# How much of the aluminum thickness variance comes from the run?

## Problem

An aluminum sputter process is sampled in $a=4$ runs, with $n=3$ wafers per run. Film thickness is read once at the center of each wafer:

| Run | Wafer 1 (nm) | Wafer 2 (nm) | Wafer 3 (nm) |
|---|---|---|---|
| 1 | 498 | 502 | 503 |
| 2 | 511 | 515 | 513 |
| 3 | 494 | 499 | 495 |
| 4 | 508 | 505 | 505 |

Take the model
$$y_{ij}=\mu+A_i+e_{ij},\qquad A_i\sim N(0,\sigma_A^2),\quad e_{ij}\sim N(0,\sigma_E^2),$$
with all $A_i$ and $e_{ij}$ independent and $\sigma_E^2>0$. Here $e_{ij}$ holds everything that varies within a run, including reading error.

Find two-sided intervals with confidence coefficient 0.95 and equal tails for the variance ratio $\theta=\sigma_A^2/\sigma_E^2$ and for the run-to-run share $\rho=\sigma_A^2/(\sigma_A^2+\sigma_E^2)$, the intraclass correlation.

## Solution

### Step 1: Reduce the data to two mean squares

The run means are 501, 513, 496 and 506 nm, and the grand mean is 504 nm. Define
$$MS_A=\frac{n\sum_i(\bar y_i-\bar y)^2}{a-1},\qquad MS_E=\frac{\sum_{ij}(y_{ij}-\bar y_i)^2}{a(n-1)}.$$

The sums of squares are 474 nm² between runs and 42 nm² within runs. Dividing by 3 and 8 degrees of freedom gives $MS_A=$ 158 nm² and $MS_E=$ 5.25 nm². Their ratio is dimensionless: $F=MS_A/MS_E=$ 30.1.

**Pause and predict.** Which variance does a run mean carry?

### Step 2: Find a ratio with a known distribution

Averaging $n$ wafers divides the within-run variance by $n$ but leaves $A_i$ untouched. The run means are therefore independent normal variables with variance $\sigma_A^2+\sigma_E^2/n$, so
$$\frac{(a-1)MS_A}{n\sigma_A^2+\sigma_E^2}\sim\chi^2_{a-1},\qquad \frac{a(n-1)MS_E}{\sigma_E^2}\sim\chi^2_{a(n-1)}.$$

The deviations within a run do not contain $A_i$, and for normal errors they are independent of the run's mean error. The two mean squares are thus independent. Dividing each chi-square by its degrees of freedom and taking the ratio gives
$$Q=\frac{F}{1+n\theta}\sim F_{a-1,\,a(n-1)}.$$

**Pause and predict.** When you solve for $\theta$, which quantile will set the lower limit?

### Step 3: Invert the probability statement

Let $F_L$ and $F_U$ be the quantiles of this distribution at cumulative probabilities 0.025 and 0.975. With probability 0.95,
$$F_L\le\frac{F}{1+n\theta}\le F_U .$$
All terms are positive, so taking reciprocals reverses the order:
$$\frac{F}{F_U}\le 1+n\theta\le\frac{F}{F_L}.$$
Hence
$$\boxed{\frac{F/F_U-1}{n}\le\theta\le\frac{F/F_L-1}{n}}$$

The upper quantile sets the lower limit. Each step is an equivalence, so the coverage equals the stated confidence under the model.

### Step 4: Compute the quantiles

Write $Q=(U/3)/(V/8)$ with independent $U\sim\chi^2_3$ and $V\sim\chi^2_8$. Then $X=U/(U+V)$ has a beta distribution with density proportional to $x^{1/2}(1-x)^3$. Setting $s=\sqrt{x}$ makes the integral a polynomial:
$$P(\sqrt X\le s)=\frac{g(s)}{g(1)},\qquad g(s)=\frac{s^3}{3}-\frac{3s^5}{5}+\frac{3s^7}{7}-\frac{s^9}{9}.$$

Solving for the two tail probabilities gives $s_L=$ 0.159 and $s_U=$ 0.819. Since $Q=8X/[3(1-X)]$, the quantiles are $F_L=$ 0.0688 and $F_U=$ 5.42.

### Step 5: Insert the numbers

The limits for the variance ratio are

- lower: $\theta_L=$ (30.1 / 5.42 − 1)/3 = 1.52;
- upper: $\theta_U=$ (30.1 / 0.0688 − 1)/3 = 146.

Because $F>F_U$, both limits are positive, and the constraint $\theta\ge0$ cuts nothing off.

**Pause and predict.** Can you transform the endpoints directly to get limits for $\rho$?

Yes: $\rho=\theta/(1+\theta)$ has derivative $1/(1+\theta)^2>0$, so it preserves order and coverage. The result is
$$\rho_L=\frac{\theta_L}{1+\theta_L},\qquad \rho_U=\frac{\theta_U}{1+\theta_U},$$
or **0.603 to 0.993**. The whole interval for the run-to-run share lies above one half.

How much confidence can we demand before the interval for $\rho$ reaches down to one half? The plot shows both equal-tailed limits against the confidence coefficient, with the thickness data held fixed at $F=$ 30.1. The interval widens mainly downward, and its lower limit crosses one half at a confidence coefficient of 0.979, above the 0.95 used here.

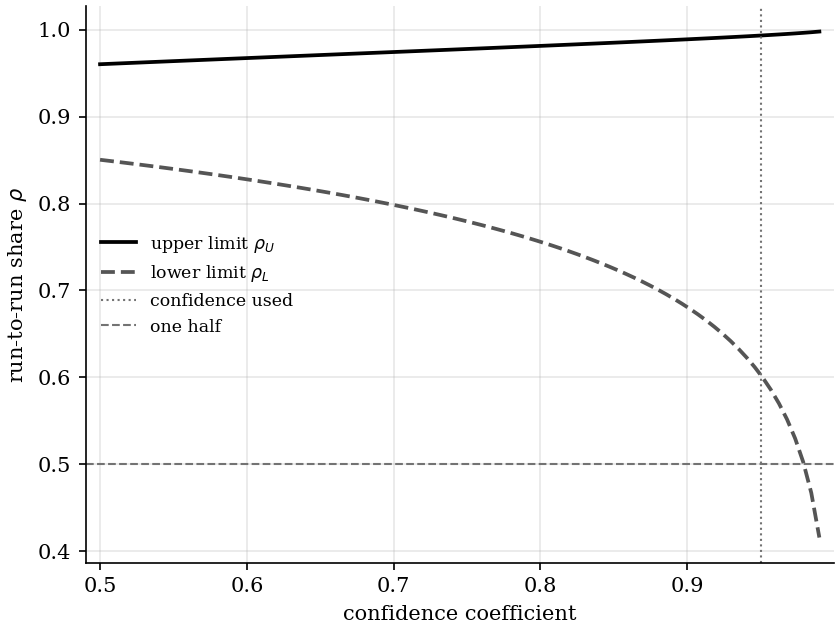

### Step 6: Ask what four runs cost

**Pause and predict.** Would unlimited wafers from four runs make the interval for $\theta$ collapse to a point?

Let $n\to\infty$ with $a=4$ and $\theta>0$ fixed. The denominator of $Q$ tends to 1, so $F_L$ and $F_U$ tend to $c_L/3$ and $c_U/3$, where $c_L$ and $c_U$ are the $\chi^2_3$ quantiles at the same two probabilities. They follow from
$$P(\chi^2_3\le x)=\operatorname{erf}\sqrt{x/2}-\sqrt{2x/\pi}\;e^{-x/2}.$$

Meanwhile $F=(1+n\theta)Q$ grows without bound in probability, so
$$\frac{\theta_U}{\theta_L}=\frac{F/F_L-1}{F/F_U-1}\;\longrightarrow\;\frac{c_U}{c_L}.$$

This limiting ratio is 43.3, compared with 95.8 for the present data. The interval does not collapse: the remaining spread comes from the 3 degrees of freedom between runs, which extra wafers leave unchanged.